Appendix. Factorial growth in the zero-dimensional quartic integral

1. Premises and conventions

A single classical coordinate u, ranging over the real line, is in equilibrium at temperature T in the potential

V(u) = κu²/2 + λu⁴/24, with κ > 0 and λ > 0.  (1)

The kinetic energy is taken to be independent of u. The momentum integral then cancels from the ratio of the partition function to that of the harmonic oscillator with λ = 0. In terms of the harmonic thermal length ℓ = (k_B T/κ)^(1/2) and the variable x = u/ℓ, this ratio is

Z(g) = (2π)^(−1/2) ∫ exp[−S(x)] dx,
S(x) = x²/2 + g x⁴/24,  g = λ k_B T/κ².  (2)

We call S the action and g the coupling. The anharmonic part of the free energy is ΔF = −k_B T ln Z.

Integrals without limits run over the whole real line. The coupling is real and positive except where an analytic continuation is stated. Complex powers take their principal values, and (−1)!! = 1. The sign ≃ means that the ratio of the two sides tends to 1 in the limit named. We abbreviate A = 3/2; Section 4 identifies this constant with the action of a saddle point, multiplied by |g|.

2. The coefficients and a bound on the remainder

For y > 0 and any integer N ≥ 1, Taylor's theorem with the Lagrange remainder gives

exp(−y) = Σ_(k=0)^(N−1) (−y)^k/k! + θ (−y)^N/N!,  (3)

where θ depends on y and N and lies between 0 and 1, being the value of exp(−y′) at some point 0 < y′ < y. We put y = g x⁴/24 and average (3) with the normalised Gaussian weight (2π)^(−1/2) exp(−x²/2). The sum is finite, so it can be integrated term by term.

Let m_n be the Gaussian average of x^(2n). Since x exp(−x²/2) is the derivative of −exp(−x²/2), an integration by parts gives m_n = (2n − 1) m_(n−1). With m_0 = 1 it follows that m_n = (2n − 1)!!. The term of order k contains x^(4k), that is n = 2k, and therefore

Z(g) = P_N(g) + R_N(g),  P_N(g) = Σ_(k=0)^(N−1) Z_k g^k,  (4)

Z_k = (−1/24)^k (4k − 1)!!/k!.  (5)

The first coefficients are Z_0 = 1, Z_1 = −1/8 and Z_2 = 35/384. The remainder R_N is the average of the last term of (3). Because 0 < θ < 1 and x^(4N) is non-negative,

0 < R_N(g)/(Z_N g^N) < 1.  (6)

The error of a partial sum thus has the sign of the first omitted term and is smaller in magnitude. At fixed N it is of order g^N as g → 0, which is the statement that Σ Z_k g^k is the asymptotic series of Z. Since the signs alternate, successive partial sums lie on opposite sides of Z. Two consequences needed below are

0 < Z(g) < 1 and 0 < Z(g) − 1 + g/8 < Z_2 g²,  (7)

which follow from the positivity of the integrand and from (6) with N = 1 and N = 2.

3. Growth of the coefficients

Raising k by one in (5) multiplies the double factorial by (4k + 1)(4k + 3) and the factorial by k + 1. Using (4k + 1)(4k + 3) = 16k(k + 1) + 3, we find

Z_(k+1)/Z_k = −(4k + 1)(4k + 3)/[24(k + 1)]
= −(1/A) [k + 3/(16(k + 1))].  (8)

The magnitude of this ratio grows without bound. By the ratio test the series has zero radius of convergence.

To obtain the growth law with its prefactor, write the double factorial as (4k − 1)!! = 4^k Γ(2k + 1/2)/√π. Legendre's duplication formula, Γ(2z) = 2^(2z−1) Γ(z) Γ(z + 1/2)/√π, taken at z = k + 1/4, turns this into 16^k Γ(k + 1/4) Γ(k + 3/4)/(π√2). Since 16/24 = 1/A,

Z_k = (−1/6)^k Γ(2k + 1/2)/(√π k!)
= (−1/A)^k Γ(k + 1/4) Γ(k + 3/4)/[π√2 Γ(k + 1)].  (9)

For k ≥ 1 define

L_k = (−2/3)^k Γ(k)/(π√2).  (10)

Then Z_k/L_k = Γ(k + 1/4) Γ(k + 3/4)/[Γ(k) Γ(k + 1)]. At fixed b and large k, Stirling's series reads

ln Γ(k + b) = (k + b − 1/2) ln k − k + (1/2) ln(2π) + (b² − b + 1/6)/(2k) + O(1/k²).

We add the expressions for b = 1/4 and b = 3/4 and subtract those for b = 0 and b = 1. The terms in ln k cancel, because the two pairs of b have the same sum, and so do the terms independent of b. The quantity b² − b equals −3/16 for each member of the first pair and vanishes for the second. Exponentiating what remains gives

Z_k = L_k [1 − 3/(16k) + O(1/k²)],  k → ∞.  (11)

The coefficients therefore alternate in sign and grow as (k − 1)! times (2/3)^k.

4. The saddle points and the cut at negative coupling

We now derive the constants in (10) from the stationary points of the action. The condition S′(x) = x(1 + g x²/6) = 0 has, besides x = 0, the two solutions given by

x² = −6/g, at which S = −3/(2g) and S″ = 1 + g x²/2 = −2.  (12)

For g > 0 these saddles lie on the imaginary axis. For g = −t with t > 0 they lie on the real axis at ±x_s, where x_s = (6/t)^(1/2), and their action is A/t = 3/(2|g|).

The integral (2) diverges at negative g, so Z has to be continued there. For g > 0 the substitution x = g^(−1/4) y gives

Z(g) = (2π)^(−1/2) g^(−1/4) ∫ exp[−y²/(2√g) − y⁴/24] dy.  (13)

The quartic term makes this integral converge uniformly on bounded sets of the complex variable g^(−1/2), of which it is therefore an entire function. Hence (13) continues Z analytically to the plane cut along the negative real axis, with continuous boundary values on both sides of the cut. These values are complex conjugates of each other, because Z is real for g > 0. For |arg g| ≤ π the real part of g^(−1/2) is non-negative, so that

|Z(g)| ≤ C |g|^(−1/4),  C = (2π)^(−1/2) ∫ exp(−y⁴/24) dy.  (14)

The jump across the cut is fixed by the real function ρ(t) = −Im Z(−t + i0). On the upper side arg g = π, and positive y in (13) corresponds to the ray arg x = −π/4. As the integrand is even, Z(−t + i0) is 2(2π)^(−1/2) times the integral of exp(−S) along that ray, with

S = x²/2 − t x⁴/24 = A/t − (t/24)(x² − x_s²)².

By Cauchy's theorem the ray may be replaced by the real segment from 0 to x_s, followed by the curve

x(s) = x_s [1 − i s (t/A)^(1/2)]^(1/2),  0 ≤ s < ∞.

This curve approaches the direction arg x = −π/4, near which the quartic term makes the integrand decay, so the connecting arc at infinity contributes nothing. Substitution shows that along the curve

S = A/t + s²,  dx/ds = −i [1 − i s (t/A)^(1/2)]^(−1/2).

It is thus the path of steepest descent from the saddle. The real segment adds nothing to the imaginary part. On the curve, changing s into −s conjugates the factor in square brackets, so twice the real part of an integral over positive s equals the integral over all s. We obtain

ρ(t) = (2π)^(−1/2) exp(−A/t) ∫ exp(−s²) [1 − i s (t/A)^(1/2)]^(−1/2) ds.  (15)

The remaining integral can be expressed through Z itself. Insert the Gaussian identity

exp(−t x⁴/24) = π^(−1/2) ∫ exp[−s² + i s x² (t/6)^(1/2)] ds

into (2) at the positive coupling t. The double integral converges absolutely, so the integration over x may be done first. Together with the factor (2π)^(−1/2) it yields [1 − i s (t/A)^(1/2)]^(−1/2), since 2(t/6)^(1/2) = (t/A)^(1/2). The integral in (15) is therefore √π Z(t), and

ρ(t) = exp(−A/t) Z(t)/√2.  (16)

By (7), ρ is positive and ρ(t) ≃ exp(−A/t)/√2 as t → 0. The exponent is the saddle action. The prefactor is |S″|^(−1/2), made up of half a Gaussian integral from each of the two saddles.

5. From the cut to the coefficients

Apply Cauchy's formula to Z(g′)/(g′ − g) on a contour made of a large circle, the two sides of the cut and a small circle around the origin. By (14), a large circle of radius r contributes at most a quantity of order r^(−1/4), and a small one a quantity of order r^(3/4). Both vanish in the respective limits. The upper side is traversed towards the origin and the lower side away from it, and the values of Z on them differ by −2iρ(t) at g′ = −t. This leaves

Z(g) = (1/π) ∫_0^∞ ρ(t) dt/(t + g).  (17)

Now insert the finite geometric sum

1/(t + g) = Σ_(k=0)^(N−1) (−g)^k/t^(k+1) + (−g)^N/[t^N (t + g)].  (18)

Every resulting integral converges, at small t because of the exponential in (16) and at large t because of (14). The last one is of order g^N. The coefficients of an asymptotic power series are unique, so comparison with (4) gives, with v = A/t,

Z_k = [(−1)^k/π] ∫_0^∞ ρ(t) t^(−k−1) dt
= [(−1/A)^k/(π√2)] ∫_0^∞ v^(k−1) exp(−v) Z(A/v) dv.  (19)

Replacing Z(A/v) by 1 in the last integral gives Γ(k) and reproduces L_k. The factor (2/3)^k in (10) is thus set by the saddle action, and the factor 1/√2 by the curvature at the saddle. The sign alternates because the cut lies at negative coupling.

The second inequality of (7) controls the correction. It states that Z(A/v) exceeds 1 − 3/(16v) by less than A²Z_2/v². Integrating in (19) and dividing by Γ(k), we find for k ≥ 3

0 < Z_k/L_k − 1 + 3/[16(k − 1)] < A²Z_2/[(k − 1)(k − 2)].  (20)

This proves (11) a second time, now with explicit bounds.

The saddle also locates the values of x that build up a given order. The weight t^(−k) exp(−A/t), taken per unit of ln t, peaks at t = A/k, where x_s² = 4k. The integrand x^(4k) exp(−x²/2) of the Gaussian moment in Section 2 peaks at the same point, x² = 4k.

6. The smallest term and the error of truncation

Let w_k = |Z_k| g^k. By (8),

w_(k+1)/w_k = (g/A) [k + 3/(16(k + 1))].  (21)

The bracket increases with k for k ≥ 0. The terms therefore decrease until the first index K at which this ratio reaches or exceeds 1, and w_K is the smallest term. Since the bracket exceeds k by at most 3/16,

A/g − 3/16 ≤ K < A/g + 1.  (22)

The smallest term thus lies within one unit of k = 3/(2g).

As g → 0, K tends to infinity. Equation (11) and Stirling's formula Γ(K) ≃ (2π/K)^(1/2) K^K exp(−K) then give

w_K ≃ (πK)^(−1/2) exp[K ln(Kg/A) − K].

Write K = A/g + δ, where |δ| < 1 by (22). The exponent becomes −A/g + gδ²/3 + O(g²), in which the term linear in δ has cancelled. Hence

w_K ≃ [2g/(3π)]^(1/2) exp[−3/(2g)],  g → 0.  (23)

By (6), w_K is an upper bound on the error of the sum stopped just before the smallest term. The error itself follows from the last term of (18). Its integrand differs from that of Z_N g^N by the factor t/(t + g) = 1/(1 + gv/A), so that

R_N/(Z_N g^N) = ⟨1/(1 + gv/A)⟩_N,  (24)

where ⟨…⟩_N is the average over v > 0 with the normalised weight proportional to v^(N−1) exp(−v) Z(A/v).

Without its last factor this weight is a gamma distribution of mean N and variance N. By Chebyshev's inequality, v/N concentrates at 1 as N grows. The factor Z(A/v) is bounded by 1 and tends to 1 at large v, so it preserves this concentration. For N = K we have gK/A → 1, and the bounded continuous function averaged in (24) takes the value 1/2 at gv/A = 1. The average therefore tends to 1/2, and

|R_K| ≃ w_K/2 ≃ [g/(6π)]^(1/2) exp[−3/(2g)],  g → 0.  (25)

Truncation at the smallest term leaves an error that vanishes faster than any power of g, with an exponent equal in magnitude to the saddle action. Under the premises of Section 1, the bounds (6) and (22) hold for every g > 0, while (23) and (25) are limits for small g.

7. Numerical illustration: a Ti displacement in SrTiO3

Let u be the displacement of one Ti ion along a cubic axis of SrTiO3, treated classically with all other ions held fixed. We model its potential by (1), with the assumed parameters κ = 4 eV/Å² and λ = 100 eV/Å⁴, at T = 300 K. The results below belong to this model. As a scale of length we use the room-temperature lattice constant a = 3.905 Å (compiled value, Zhang 2017).

The thermal length is ℓ = 0.0804 Å, or 0.0206 a, and the coupling is g = 0.1616. By (12) the saddles lie at the imaginary displacements u = ±i u_s, where

u_s = (6κ/λ)^(1/2) = 0.490 Å = 0.125 a.

The exponent in (25) can be written 3/(2g) = E_s/(k_B T), with

E_s = 3κ²/(2λ) = 0.240 eV.

This is the barrier height, reached at u = u_s, of the potential obtained from (1) by reversing the sign of λ. Its ratio to k_B T is 3/(2g) = 9.28, and (21) places the smallest term at K = 10.

Numerical quadrature of (2) gives Z = 0.9817774. The table lists the approach of the coefficients (9) to the form (10), the first omitted term, and the remainder R_N = Z − P_N.

N | Z_N/L_N | Z_N g^N | R_N | R_N/(Z_N g^N)
1 | 0.8330 | −0.0202 | −0.0182 | 0.902
2 | 0.9111 | 0.00238 | 0.00197 | 0.830
4 | 0.9543 | 1.74 × 10⁻⁴ | 1.23 × 10⁻⁴ | 0.711
7 | 0.9736 | −2.65 × 10⁻⁵ | −1.55 × 10⁻⁵ | 0.584
10 | 0.9814 | 1.69 × 10⁻⁵ | 8.32 × 10⁻⁶ | 0.494
13 | 0.9857 | −2.79 × 10⁻⁵ | −1.19 × 10⁻⁵ | 0.427
20 | 0.9907 | 0.00120 | 3.89 × 10⁻⁴ | 0.324
30 | 0.9938 | 18.4 | 4.43 | 0.241

The last column lies between 0 and 1, as (6) requires, and is close to 1/2 at N = K. The smallest term is w_K = 1.69 × 10⁻⁵, against 1.72 × 10⁻⁵ from (23). The sum stopped before it is P_K = 0.9817691, and its error is 8.32 × 10⁻⁶, against 8.60 × 10⁻⁶ from (25). At N = 30 the magnitude of the error exceeds Z itself.

Truncation at the smallest term is illustrated in the figure, which compares the tabulated errors |R_N| at g = 0.1616 with the first omitted term w_N = |Z_N| g^N, drawn for continuous N by means of (9). The errors lie below the curve, as (6) requires, and fall with it to about the level (25) at N = K = 10. Beyond this order the factorial growth of the coefficients outweighs the powers of g, and further terms make the sum worse.

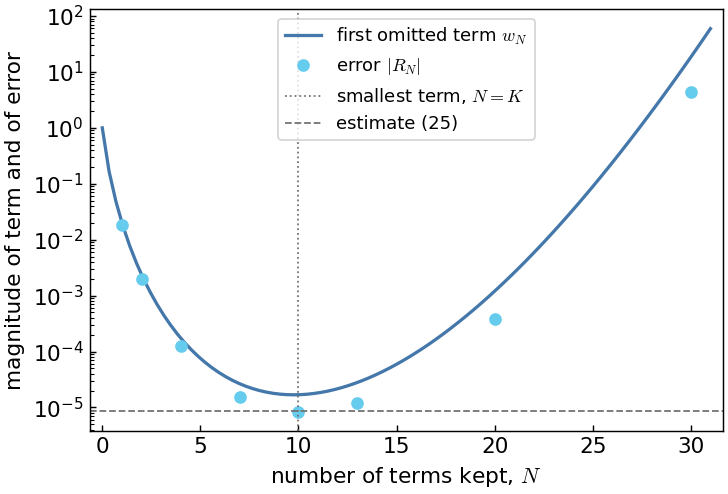

The anharmonic free energy of the model site is ΔF = 0.4754 meV. Using P_K in place of Z overestimates it by 2.19 × 10⁻⁴ meV.